# RPA with exchange for Li⁺ in two s functions: solution key

**Problem.** Two electrons move around a fixed point nucleus of charge $Z$, with $Z$ = 3 for Li⁺. In atomic units (energies in hartree) the nonrelativistic Hamiltonian is

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

The model is $H$ restricted to the two spatial functions

$$\varphi_1=\sqrt{\zeta^3/\pi}\;e^{-x/2},\qquad \varphi_2=\frac{3-x}{\sqrt3}\,\varphi_1,\qquad x=2\zeta r .$$

(a) Derive the general plasmon formula for the ring coupled-cluster doubles (ring-CCD) energy with antisymmetrised integrals, and expand it through third order. (b) Choose $\zeta$ so that $\varphi_1$ is the Hartree–Fock orbital of the model. (c) Find the frequencies of the random-phase approximation (RPA) with exchange, and the correlation energy. (d) Obtain the same energy from the amplitudes. (e) Compare with full configuration interaction (FCI) order by order. (f) Evaluate the results for Li⁺.

**Conventions.** Orbitals are real. The labels $i,j,k,l$ denote occupied and $a,b,c,d$ virtual spin orbitals of a canonical Hartree–Fock determinant, with orbital energies $\varepsilon_a>\varepsilon_i$. The integral $(pq|rs)$ is the Coulomb energy between the products $\varphi_p\varphi_q$ and $\varphi_r\varphi_s$, with a spin sum when the labels are spin orbitals, and $\langle pq\|rs\rangle=(pr|qs)-(ps|qr)$. Define the symmetric matrices

$$A=D+V,\qquad D_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab},\qquad V_{ia,jb}=\langle aj\|ib\rangle,\qquad B_{ia,jb}=\langle ab\|ij\rangle .$$

Traces run over all pairs $ia$, including those that flip the spin. The reference is taken to be stable: $A+B$ and $A-B$ are positive definite.

## (a) The general statement

**Plasmon formula.** The RPA equations are

$$AX+BY=X\Omega,\qquad BX+AY=-Y\Omega .$$

The diagonal matrix $\Omega$ holds the positive square roots $\omega_n$ of the eigenvalues of $(A-B)(A+B)$. Stability makes these real and allows the normalisation $X^{\mathsf T}X-Y^{\mathsf T}Y=1$, so $X$ is invertible. Put $T=YX^{-1}$ and multiply both equations by $X^{-1}$ from the right:

$$A+BT=X\Omega X^{-1},\qquad B+AT=-T\,X\Omega X^{-1}. \tag{1}$$

Inserting the first relation into the second gives the ring-CCD equation

$$B+AT+TA+TBT=0 . \tag{2}$$

The coupled-cluster doubles energy is $\frac14\sum\langle ij\|ab\rangle t_{ij}^{ab}$. Ring-CCD evaluates it with $t_{ij}^{ab}=T_{ia,jb}$, and the trace of the first relation in (1) gives

$$E_{\rm ring}=\tfrac14\operatorname{tr}(BT)=\tfrac14\operatorname{tr}(\Omega-A). \tag{3}$$

**Spin sum.** For a closed shell each spatial pair carries four spin pairs (hole spin first). The combination $(\uparrow\uparrow+\downarrow\downarrow)/\sqrt2$ is the singlet. The combinations $(\uparrow\uparrow-\downarrow\downarrow)/\sqrt2$, $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ and $(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ span the triplet. They bring $A$ and $B$ to block form, with elements, in spatial orbitals,

$$A_{\rm s}=D+2(ai|bj)-(ab|ij),\qquad B_{\rm s}=2(ai|bj)-(aj|bi),$$

$$A_{\rm t}=D-(ab|ij),\qquad B_{\rm t}=\mp(aj|bi).$$

The lower sign belongs to the third triplet combination. Reversing the sign of $B$ reverses $Y$ and $T$ and leaves $\Omega$ and $BT$ unchanged. The three triplet blocks therefore contribute equally:

$$E_{\rm ring}=\tfrac14\operatorname{tr}(\Omega_{\rm s}-A_{\rm s})+\tfrac34\operatorname{tr}(\Omega_{\rm t}-A_{\rm t}). \tag{4}$$

**Orders.** Let $H(\lambda)=F+\lambda(H-F)$, where $F$ is the sum of the Fock operators, held fixed. Then $V\to\lambda V$ and $B\to\lambda B$. With $T=\lambda T^{(1)}+\lambda^2T^{(2)}+\dots$, equation (2) gives

$$DT^{(1)}+T^{(1)}D=-B,\qquad DT^{(2)}+T^{(2)}D=-\left(VT^{(1)}+T^{(1)}V\right). \tag{5}$$

The first equation yields

$$E_{\rm ring}^{(2)}=\tfrac14\operatorname{tr}\left(BT^{(1)}\right)=-\frac14\sum_{ijab}\frac{\langle ij\|ab\rangle^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},$$

which is the second-order Møller–Plesset (MP2) energy. At third order, eliminate $B$ with the first equation in (5), cycle the trace and use the second:

$$E_{\rm ring}^{(3)}=\tfrac14\operatorname{tr}\left(BT^{(2)}\right)=-\tfrac14\operatorname{tr}\left[T^{(1)}\left(DT^{(2)}+T^{(2)}D\right)\right]=\tfrac12\operatorname{tr}\left(T^{(1)}VT^{(1)}\right).$$

For a canonical Hartree–Fock reference, the third-order Møller–Plesset energy is the sum of a particle–particle ladder, a hole–hole ladder and a particle–hole term. With first-order amplitudes $t$ and all labels summed,

$$E^{(3)}=\underbrace{\tfrac18\sum t_{ij}^{ab}\langle ab\|cd\rangle t_{ij}^{cd}}_{E_{\rm pp}}+\underbrace{\tfrac18\sum t_{ij}^{ab}\langle kl\|ij\rangle t_{kl}^{ab}}_{E_{\rm hh}}+\underbrace{\sum t_{ij}^{ab}\langle kb\|cj\rangle t_{ik}^{ac}}_{E_{\rm ph}} . \tag{6}$$

Since $\langle kb\|cj\rangle=V_{jb,kc}$, the last sum is $\operatorname{tr}(T^{(1)}VT^{(1)})$. Hence

$$E_{\rm ring}^{(2)}=E^{(2)},\qquad E_{\rm ring}^{(3)}=\tfrac12E_{\rm ph}. \tag{7}$$

The element $B_{ia,jb}$ vanishes for $i=j$ or $a=b$. A nonzero energy thus needs two occupied and two virtual spin orbitals, so two spatial functions form the smallest closed-shell model for (3), (4) and (7).

## (b) Integrals and reference

The radial weight is $4\pi r^2\varphi_1^2\,dr=\frac12x^2e^{-x}dx$, with moments $\langle x^n\rangle=(n+2)!/2$. These give $\langle3-x\rangle=0$ and $\langle(3-x)^2\rangle=3$, so the basis is orthonormal. The same moments give

$$h_{11}=\tfrac12\zeta^2-Z\zeta,\qquad h_{12}=\frac{\zeta(\zeta-Z)}{\sqrt3},\qquad h_{22}=\tfrac76\zeta^2-Z\zeta .$$

At wave number $2\zeta\kappa$ the Fourier transform of $\varphi_1^2e^{-(\eta-1)x}$ is $\eta/(\eta^2+\kappa^2)^2$. Each factor $x$ is produced by $-\partial/\partial\eta$ at $\eta=1$. With $u=1/(1+\kappa^2)$, the products $\varphi_p\varphi_q$ have the transforms

$$f_{11}=u^2,\qquad f_{12}=\frac4{\sqrt3}(u^2-u^3),\qquad f_{22}=5u^2-12u^3+8u^4 .$$

The Coulomb integrals follow from

$$(pq|rs)=\frac{4\zeta}{\pi}\int_0^\infty f_{pq}f_{rs}\,d\kappa,\qquad \frac2\pi\int_0^\infty u^n\,d\kappa=\frac1{4^{n-1}}\binom{2n-2}{n-1}.$$

The six distinct ones are

$$J_{11}=(11|11)=\frac{5\zeta}8,\qquad J=(11|22)=\frac\zeta2,\qquad J_{22}=(22|22)=\frac{7\zeta}{16},$$

$$K=(12|12)=\frac\zeta8,\qquad (11|12)=\frac{5\zeta}{16\sqrt3},\qquad (12|22)=\frac{\zeta}{4\sqrt3}.$$

With $\varphi_1$ doubly occupied, the off-diagonal Fock element is

$$F_{12}=h_{12}+(11|12)=\frac{\zeta}{\sqrt3}\left(\zeta-Z+\frac5{16}\right).$$

It vanishes for $\zeta=Z-\frac5{16}$, which is used from here on. Both basis functions are then canonical Hartree–Fock orbitals of the model, with $\varepsilon_1=h_{11}+J_{11}$ and $\varepsilon_2=h_{22}+2(11|22)-(12|12)$. The reference energy and the gap are

$$E_{\rm HF}=h_{11}+\varepsilon_1=-\zeta^2,\qquad \Delta=\varepsilon_2-\varepsilon_1=\tfrac23\zeta^2+\tfrac14\zeta .$$

## (c) Frequencies and plasmon formula

Number the pairs $(1{\uparrow},2{\uparrow})$, $(1{\downarrow},2{\downarrow})$, $(1{\uparrow},2{\downarrow})$, $(1{\downarrow},2{\uparrow})$ from 1 to 4. Then $D$ is $\Delta$ times the unit matrix, and

$$V=\begin{pmatrix}K-J&K&0&0\\K&K-J&0&0\\0&0&-J&0\\0&0&0&-J\end{pmatrix},\qquad B=K\begin{pmatrix}0&1&0&0\\1&0&0&0\\0&0&0&-1\\0&0&-1&0\end{pmatrix}.$$

The four spin combinations of part (a) diagonalise both matrices. In the order listed there, $B$ has the eigenvalues $K,-K,-K,K$, and $A$ has $A_{\rm s},A_{\rm t},A_{\rm t},A_{\rm t}$ with

$$A_{\rm s}=\Delta+v_{\rm s}=\tfrac23\zeta^2,\qquad A_{\rm t}=\Delta+v_{\rm t}=\tfrac23\zeta^2-\tfrac14\zeta ,$$

where $v_{\rm s}=2(12|12)-J$ and $v_{\rm t}=-J$ are the eigenvalues of $V$.

The smallest eigenvalue of $A\pm B$ is $A_{\rm t}-K=\zeta(8Z-7)/12$. For positive $\zeta$ the reference is therefore stable when $Z>\frac78$, which includes Li⁺.

Each mode has $\omega^2=(A-K)(A+K)$, so

$$\omega_{\rm s}=\frac\zeta6\sqrt{(2Z-1)(8Z-1)},\qquad \omega_{\rm t}=\frac\zeta6\sqrt{(2Z-1)(8Z-7)} .$$

One singlet and three triplet modes enter the trace (3), which reproduces the weights in (4):

$$E_{\rm ring}=\tfrac14(\omega_{\rm s}-A_{\rm s})+\tfrac34(\omega_{\rm t}-A_{\rm t}). \tag{8}$$

With $A_{\rm s}+3A_{\rm t}=\zeta(32Z-19)/12$ the closed form is

$$\boxed{E_{\rm ring}=\frac{\zeta}{48}\left[2\sqrt{2Z-1}\left(\sqrt{8Z-1}+3\sqrt{8Z-7}\right)-32Z+19\right]}$$

## (d) Ring-CCD amplitudes

In a mode where $B$ has the eigenvalue $b=\pm K$, equation (2) is the quadratic $b+2\tau A+b\tau^2=0$, with roots $(-A\pm\omega)/b$. Equation (1) requires $A+b\tau=\omega$ and so selects the upper sign. Define

$$\tau_{\rm s}=\frac{\omega_{\rm s}-A_{\rm s}}K=-\frac{K}{A_{\rm s}+\omega_{\rm s}},\qquad \tau_{\rm t}=\frac{\omega_{\rm t}-A_{\rm t}}K=-\frac{K}{A_{\rm t}+\omega_{\rm t}} .$$

The four mode amplitudes are $\tau_{\rm s},-\tau_{\rm t},-\tau_{\rm t},\tau_{\rm t}$. Transformed back to the numbered pairs, they give

$$T=\frac12\begin{pmatrix}\tau_{\rm s}-\tau_{\rm t}&\tau_{\rm s}+\tau_{\rm t}&0&0\\\tau_{\rm s}+\tau_{\rm t}&\tau_{\rm s}-\tau_{\rm t}&0&0\\0&0&0&-2\tau_{\rm t}\\0&0&-2\tau_{\rm t}&0\end{pmatrix}.$$

With pair numbers as subscripts on $T$,

$$\tfrac14\operatorname{tr}(BT)=\tfrac12K\,(T_{12}-T_{34})=\tfrac14K(\tau_{\rm s}+3\tau_{\rm t}). \tag{9}$$

Since $K\tau=\omega-A$ for each spin, (9) equals (8). This is the identity (3) in the model.

## (e) Comparison with full configuration interaction

**Ring series.** Write $A=\Delta+\lambda v$, with $v=v_{\rm s}$ for the singlet and $v=v_{\rm t}$ for the triplet. Then

$$\sqrt{(\Delta+\lambda v)^2-\lambda^2K^2}-(\Delta+\lambda v)=-\frac{\lambda^2K^2}{2\Delta}+\frac{\lambda^3K^2v}{2\Delta^2}+O(\lambda^4).$$

The weighted mean of $v$ is $\bar v=\frac14v_{\rm s}+\frac34v_{\rm t}=K/2-J$. With $\theta=K/(2\Delta)=3/[2(16Z+1)]$,

$$E_{\rm ring}^{(2)}=-K\theta,\qquad E_{\rm ring}^{(3)}=2\theta^2\bar v=-\tfrac78\zeta\theta^2 . \tag{10}$$

**FCI series.** The singlet space is spanned by the spatial functions $\varphi_1\varphi_1$, $(\varphi_1\varphi_2+\varphi_2\varphi_1)/\sqrt2$ and $\varphi_2\varphi_2$. After subtraction of its expectation value in the reference, $H(\lambda)$ has the matrix

$$M(\lambda)=\begin{pmatrix}0&0&\lambda K\\0&\Delta+\lambda v_{\rm s}&\lambda g\\\lambda K&\lambda g&2\Delta+\lambda W\end{pmatrix},$$

where

$$g=\sqrt2\,[h_{12}+(12|22)]=-\frac{\sqrt6}{48}\zeta,\qquad W=J_{11}+J_{22}+4\bar v=-\frac{11}{16}\zeta .$$

The zero off-diagonal element expresses $F_{12}=0$. The FCI correlation energy $E_{\rm FCI}$ is the lowest eigenvalue of $M(1)$. Eliminating the two excited components from the eigenvalue problem gives

$$E=-\frac{\lambda^2K^2}{2\Delta+\lambda W-E-\dfrac{\lambda^2g^2}{\Delta+\lambda v_{\rm s}-E}} .$$

For the root that vanishes at $\lambda=0$, both $E$ and the term in $g^2$ change the denominator at order $\lambda^2$, and hence the energy at order $\lambda^4$. Therefore

$$E^{(2)}=-K\theta,\qquad E^{(3)}=\theta^2W=-\tfrac{11}{16}\zeta\theta^2 . \tag{11}$$

The second-order energies in (10) and (11) coincide.

To split the third order, use $T^{(1)}=-B/(2\Delta)$, whose square is $\theta^2$ times the unit matrix. Each ladder sum in (6) has eight equal nonzero terms, and the particle–hole sum is $\theta^2\operatorname{tr}V$:

$$E_{\rm pp}=\theta^2J_{22}=\tfrac7{16}\zeta\theta^2,\qquad E_{\rm hh}=\theta^2J_{11}=\tfrac58\zeta\theta^2,\qquad E_{\rm ph}=4\theta^2\bar v=-\tfrac74\zeta\theta^2 .$$

These add up to $E^{(3)}$ in (11). Comparison with (10) gives $E_{\rm ring}^{(3)}=\frac12E_{\rm ph}$, with no ladder contribution, as (7) states.

**Origin of the half.** Fermion amplitudes change sign under $a\leftrightarrow b$, which in the model requires $T_{11}=0$ and $T_{34}=-T_{12}$. Both conditions mean $\tau_{\rm s}=\tau_{\rm t}$. They hold at first order and are broken at second order, where (5) gives $T^{(2)}=VB/(2\Delta^2)$:

$$T^{(2)}_{11}=\frac{K^2}{2\Delta^2},\qquad T^{(2)}_{12}=\frac{K(K-J)}{2\Delta^2},\qquad T^{(2)}_{34}=\frac{KJ}{2\Delta^2}.$$

Let $C$ be the FCI coefficient of $\varphi_2\varphi_2$ when the reference has coefficient 1. The first row of $M$ gives $E=\lambda KC$, so $C^{(2)}=KW/(4\Delta^2)$. The particle–hole part of this coefficient is

$$C^{(2)}_{\rm ph}=\frac{K\bar v}{\Delta^2}=T^{(2)}_{12}-T^{(2)}_{34}.$$

In the ring energy (9) the place of $C$ is taken by $\frac12(T_{12}-T_{34})$, which at second order is half of $C^{(2)}_{\rm ph}$.

The same holds in any basis. Since $B$ changes sign under $a\leftrightarrow b$, replacing $T^{(2)}_{ia,jb}$ by $T^{(2)}_{ia,jb}-T^{(2)}_{ib,ja}$ doubles $\operatorname{tr}(BT^{(2)})$ and restores the whole of $E_{\rm ph}$. The missing half is the contribution of this exchanged term, which (2) does not contain.

## (f) Numbers for Li⁺

For $Z$ = 3 the exponent is $\zeta$ = 2.6875. The model has $E_{\rm HF}$ = -7.222656, $\Delta$ = 5.4870, $J$ = 1.3438 and $K$ = 0.3359 hartree, and $\theta$ = 0.03061.

| Mode | $A$ (hartree) | $\omega$ (hartree) | $\tau$ | Weight | Contribution to (8) (hartree) |
|---|---|---|---|---|---|
| singlet | 4.815104 | 4.803371 | -0.034926 | 1/4 | -0.002933 |
| triplet | 4.143229 | 4.129588 | -0.040607 | 3/4 | -0.010231 |

The plasmon formula (8) gives -0.013164 hartree, and the amplitude formula (9) gives -0.013164 hartree. The element that antisymmetry would set to zero is $T_{11}$ = 0.002841.

| Energy (hartree) | Ring-CCD | FCI |
|---|---|---|
| second order | -0.010284 | -0.010284 |
| third order, particle–hole | -0.002204 | -0.004407 |
| third order, both ladders | 0 | 0.002676 |
| sum through third order | -0.012487 | -0.012015 |
| full value at $\lambda=1$ | -0.013164 | -0.012354 |

The two third-order omissions have opposite signs:

$$E_{\rm ring}^{(3)}-E^{(3)}=-\tfrac12E_{\rm ph}-(E_{\rm pp}+E_{\rm hh})=\left(\tfrac78-\tfrac{17}{16}\right)\zeta\theta^2=-\tfrac3{16}\zeta\theta^2,$$

which is -0.000472 hartree. At $\lambda=1$ the ring energy is 106.6 % of the FCI correlation energy of the model and lies 0.000810 hartree below it. Thus $E_{\rm HF}+E_{\rm ring}$ is not an upper bound to the ground-state energy in the same basis.

The nuclear charge $Z$ is varied in the figure, which shows the ring-CCD and FCI correlation energies and their sums through second and third order, at $\lambda=1$ and with $\zeta=Z-\frac5{16}$ at each point. The ring energy lies below the FCI energy over the whole range, not only for Li⁺ at $Z$ = 3, and both approach the common second-order energy as $Z$ grows. Toward the stability limit $Z=\frac78$ the ring energy falls steeply, away from both the FCI value and its own third-order sum.

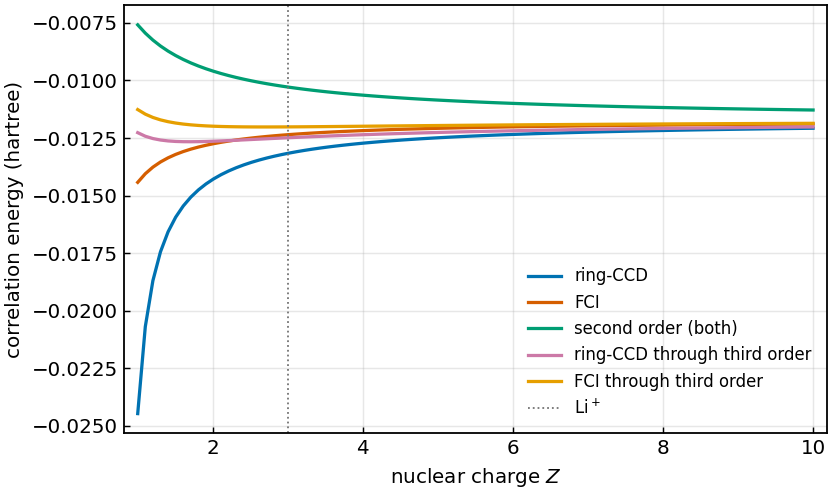

